## Worked problem: gallium back grading as a barrier for electrons

### Statement

A p-type Cu(In,Ga)Se₂ absorber ends at a Mo back contact. Its gallium content is uniform in a flat part and rises toward the contact in a graded layer. The model assigns to this composition grade a linear rise $\Delta E$ of the conduction-band edge. The position $x$ increases toward the contact:

- the flat part occupies $-d<x<0$;
- the graded layer occupies $0<x<w$;
- the Mo contact lies at $x=w$;
- the front junction collects electrons at $x=-d$, where it holds their excess density at zero.

**Data.**

| Quantity | Symbol | Value |
|---|---|---|
| Temperature | $T$ | 300 K |
| Width of the graded layer | $w$ | 500 nm |
| Thickness of the flat part | $d$ | 1500 nm |
| Rise of the conduction-band edge | $\Delta E$ | 0.1, 0.2, 0.3 and 0.4 eV |
| Electron diffusion coefficient, both parts (assumed) | $D$ | 2 cm²/s |
| Recombination velocity at the contact (assumed) | $S$ | 10⁶ cm/s |

**Premises.** The electrons are nondegenerate minority carriers in low injection, so that light leaves the band-edge profile unchanged. The diffusion coefficient and the effective density of states of the conduction band are uniform, and the band edge is continuous at $x=0$. The graded layer has neither generation nor bulk recombination. Bulk recombination in the flat part is neglected too. The state is steady.

**Tasks.**

(a) Derive the effective recombination velocity $S_\text{eff}$ that the graded layer and the contact together present to the flat part at $x=0$.

(b) Evaluate it for the four values of $\Delta E$ and compare with a layer of the same width without grading.

(c) Find the limit of an ohmic contact, $S\to\infty$, and its form for $\Delta E\gg k_BT$.

(d) Electrons are generated in the plane $x=0$. Find the fraction lost at the back, and the rise $\Delta E$ that limits this fraction to 0.05.

(e) Express the neglect of bulk recombination as a condition on the electron lifetime.

### Solution

#### (a) The effective velocity

Let $n(x)$ be the excess electron density and $F$ the particle flux in the direction of $+x$. The band edge in the graded layer is

$$E_c(x)=E_c(0)+\Delta E\,\frac{x}{w}.$$

Its slope drives electrons toward $-x$. With the Einstein relation, the drift velocity is $-(D/k_BT)\,dE_c/dx$. The equilibrium density carries no net flux, so the excess density alone obeys

$$F=-D\left(\frac{dn}{dx}+\frac{u}{w}\,n\right),\qquad u=\frac{\Delta E}{k_BT}.$$

The bracket becomes a single derivative when an exponential is taken out:

$$F=-D\,e^{-ux/w}\,\frac{d}{dx}\left(n\,e^{ux/w}\right).$$

In the steady state, without generation or recombination in the layer, $F$ is independent of $x$. Multiplication by $e^{ux/w}/D$ and integration from $0$ to $w$ give

$$n(0)-n(w)\,e^{u}=\frac{F}{D}\int_0^w e^{ux/w}\,dx=\frac{F\,w}{D\,u}\left(e^{u}-1\right).$$

The contact removes the flux $F=S\,n(w)$, which fixes $n(w)=F/S$. The effective velocity is defined by $F=S_\text{eff}\,n(0)$. Division by $F$ then yields

$$\boxed{\frac{1}{S_\text{eff}}=\frac{e^{\Delta E/k_BT}}{S}+\frac{w\,k_BT}{D\,\Delta E}\left(e^{\Delta E/k_BT}-1\right)}$$

The two terms are resistances in series, each with the unit s/cm. The first belongs to the contact: its velocity is reduced by the Boltzmann factor of the barrier. The second belongs to transport up the slope.

For $\Delta E\to0$ the ratio $(e^u-1)/u$ tends to 1, and the result becomes that of a field-free layer,

$$\frac{1}{S_\text{eff}}=\frac1S+\frac wD .$$

#### (b) Numerical values

The thermal energy is $k_BT$ = 25.9 meV. For $\Delta E$ = 0.2 eV the steps are as follows.

- The reduced barrier is $u$ = 7.74, and $e^u$ = 2290.
- The contact term is $e^u/S$ = 0.00229 s/cm.
- The prefactor of the transport term is $w/(Du)$ = 3.23 × 10⁻⁶ s/cm.
- The transport term is therefore 0.00740 s/cm.
- The sum is 0.00969 s/cm, and its reciprocal is $S_\text{eff}$ = 103 cm/s.

The same steps for all four barriers give:

| $\Delta E$ (eV) | $u$ | Contact term (s/cm) | Transport term (s/cm) | $S_\text{eff}$ (cm/s) |
|---|---|---|---|---|
| 0.1 | 3.87 | 4.79 × 10⁻⁵ | 3.03 × 10⁻⁴ | 2850 |
| 0.2 | 7.74 | 0.00229 | 0.00740 | 103 |
| 0.3 | 11.6 | 0.110 | 0.236 | 2.89 |
| 0.4 | 15.5 | 5.24 | 8.47 | 0.0729 |

Without grading, the layer of the same width gives $S_\text{eff}$ = 3.85 × 10⁴ cm/s. A rise of 0.1 eV lowers this value by a factor of 13.5, and a rise of 0.2 eV lowers it by a factor of 373.

The transport term is the larger one in every row. The ratio of the contact term to the transport term is

$$\frac{D}{S\,w}\,\frac{u}{1-e^{-u}},$$

which increases with $u$. A steeper slope thus gives the contact velocity a larger share in the total resistance.

#### (c) Ohmic contact

For $S\to\infty$ the contact term vanishes, and the transport term alone remains:

$$S_\infty=\frac{D\,\Delta E}{w\,k_BT}\,\frac{1}{e^{\Delta E/k_BT}-1}.$$

Since the contact term is positive for finite $S$, $S_\infty$ is an upper bound to $S_\text{eff}$. A graded layer thus limits the back recombination even if the contact removes every electron that reaches it.

For $\Delta E\gg k_BT$ the 1 in the denominator can be dropped:

$$S_\infty\simeq\frac{D\,\Delta E}{w\,k_BT}\,e^{-\Delta E/k_BT}.$$

The ratio of this form to the full $S_\infty$ is $1-e^{-u}$, so the short form lies below the full one by the fraction $e^{-u}$.

| $\Delta E$ (eV) | $S_\infty$ (cm/s) | Short form (cm/s) | Fraction $e^{-u}$ |
|---|---|---|---|
| 0.1 | 3300 | 3230 | 0.0209 |
| 0.2 | 135 | 135 | 4.37 × 10⁻⁴ |
| 0.3 | 4.24 | 4.24 | 9.12 × 10⁻⁶ |
| 0.4 | 0.118 | 0.118 | 1.91 × 10⁻⁷ |

#### (d) Loss at the back

Electrons generated in the plane $x=0$ leave it in two directions. In the flat part there is neither a field nor recombination, so the density is linear,

$$n(x)=n(0)\,\frac{x+d}{d},\qquad -d<x<0,$$

and the flux toward the junction is $D\,n(0)/d$. The flux toward the contact is $S_\text{eff}\,n(0)$. The lost fraction is

$$\lambda=\frac{S_\text{eff}}{S_\text{eff}+D/d}.$$

The velocity to compare with is $D/d$ = 1.33 × 10⁴ cm/s. Without grading, $\lambda$ = 0.743. The graded layers give:

| $\Delta E$ (eV) | Lost fraction $\lambda$ |
|---|---|
| 0.1 | 0.176 |
| 0.2 | 0.00768 |
| 0.3 | 2.17 × 10⁻⁴ |
| 0.4 | 5.47 × 10⁻⁶ |

A prescribed fraction $\lambda$ requires

$$S_\text{eff}=\frac Dd\,\frac{\lambda}{1-\lambda}.$$

For $\lambda$ = 0.05 this is 702 cm/s. The corresponding barrier follows from

$$\frac{e^{u}}{S}+\frac{w}{D}\,\frac{e^{u}-1}{u}=\frac{1}{S_\text{eff}}.$$

Because

$$\frac{e^u-1}{u}=\int_0^1e^{us}\,ds$$

increases with $u$, the left side increases with $u$, and there is at most one solution. Numerical solution gives $u$ = 5.56, hence $\Delta E=u\,k_BT$ = 0.144 eV. Since $\lambda$ increases with $S_\text{eff}$, any larger rise keeps the loss below the prescribed fraction within the model.

The lost fraction $\lambda$ falls by several orders of magnitude as $\Delta E$ increases, and it crosses the prescribed value 0.05 at $\Delta E$ = 0.144 eV. The curve shows $\lambda$ on a logarithmic scale for fixed $T$ = 300 K, $w$ = 500 nm, $d$ = 1500 nm, $D$ = 2 cm²/s and $S$ = 10⁶ cm/s.

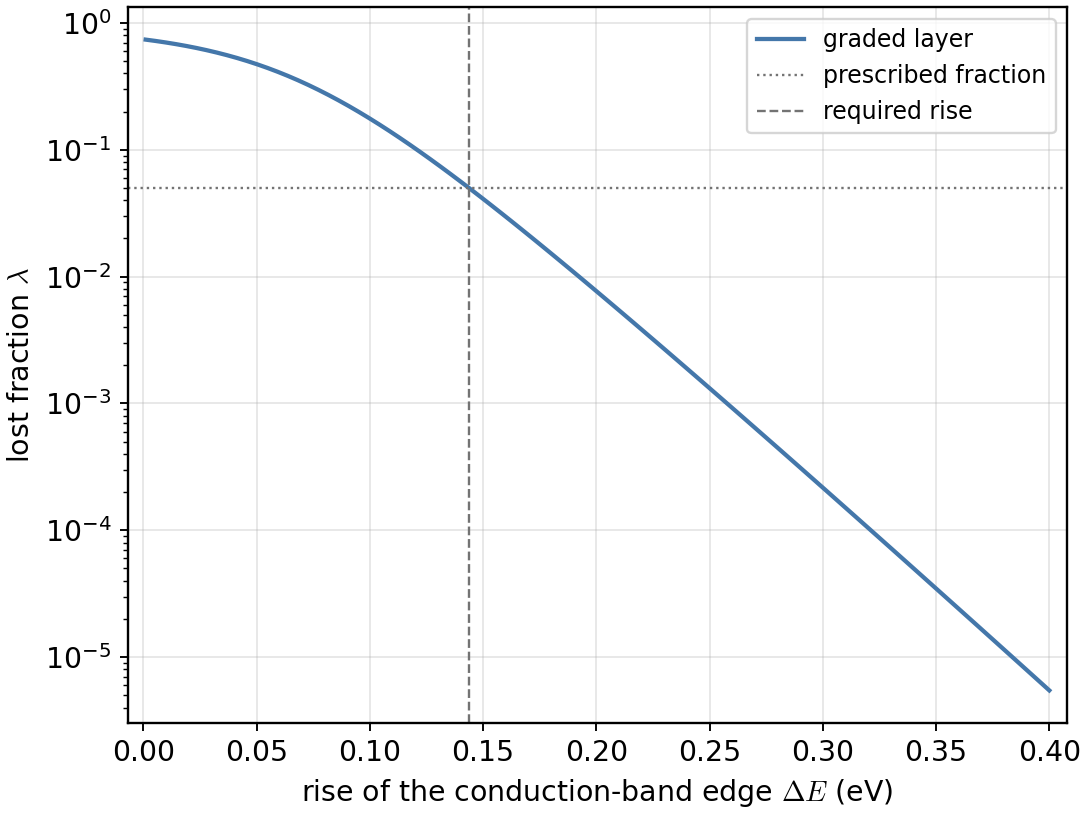

#### (e) Condition on the lifetime

Let the electrons in the graded layer now recombine at the rate $n/\tau$ per volume. To first order in $1/\tau$, the recombined flux is $N/\tau$, where $N$ is the number of excess electrons per area in the profile found without recombination. Integration of the flux equation from $0$ to $x$ gives this profile:

$$\frac{n(x)}{n(0)}=(1+b)\,e^{-ux/w}-b,\qquad b=\frac{S_\text{eff}\,w}{D\,u}.$$

Its integral over the layer is

$$N=n(0)\,w\left[(1+b)\,\frac{1-e^{-u}}{u}-b\right].$$

The flux into the contact is $S_\text{eff}\,n(0)$. The ratio of recombined flux to contact flux is therefore $t/\tau$, with

$$t=\frac{N}{S_\text{eff}\,n(0)}=\frac{w}{S_\text{eff}}\left[(1+b)\,\frac{1-e^{-u}}{u}-b\right].$$

The neglect of recombination in the graded layer requires $\tau\gg t$.

| $\Delta E$ (eV) | $t$ (ns) |
|---|---|
| 0.1 | 4.20 |
| 0.2 | 62.4 |
| 0.3 | 1490 |
| 0.4 | 4.43 × 10⁴ |

The flat part is treated in the same way. It stores $n(0)\,d/2$ electrons per area and delivers the flux $D\,n(0)/d$ to the junction. With the same lifetime, the ratio of recombined to collected flux is $d^2/(2D\tau)$ to first order in $1/\tau$. The corresponding time $d^2/(2D)$ is 5.62 ns.

The time $t$ grows from row to row, because the barrier reduces the contact flux by a larger factor than the stored number. The small values of $S_\text{eff}$ at high barriers thus demand the longest lifetimes. If $\tau$ is not much longer than $t$, recombination inside the graded layer has to be added to the loss at the contact.

### Result

With the assumed $D$ and $S$, and with lifetimes that satisfy the conditions of part (e), raising $\Delta E$ from 0.1 to 0.4 eV lowers the effective back-surface recombination velocity from 2850 to 0.0729 cm/s. A rise of 0.144 eV suffices to limit the back loss of electrons generated at $x=0$ to 0.05.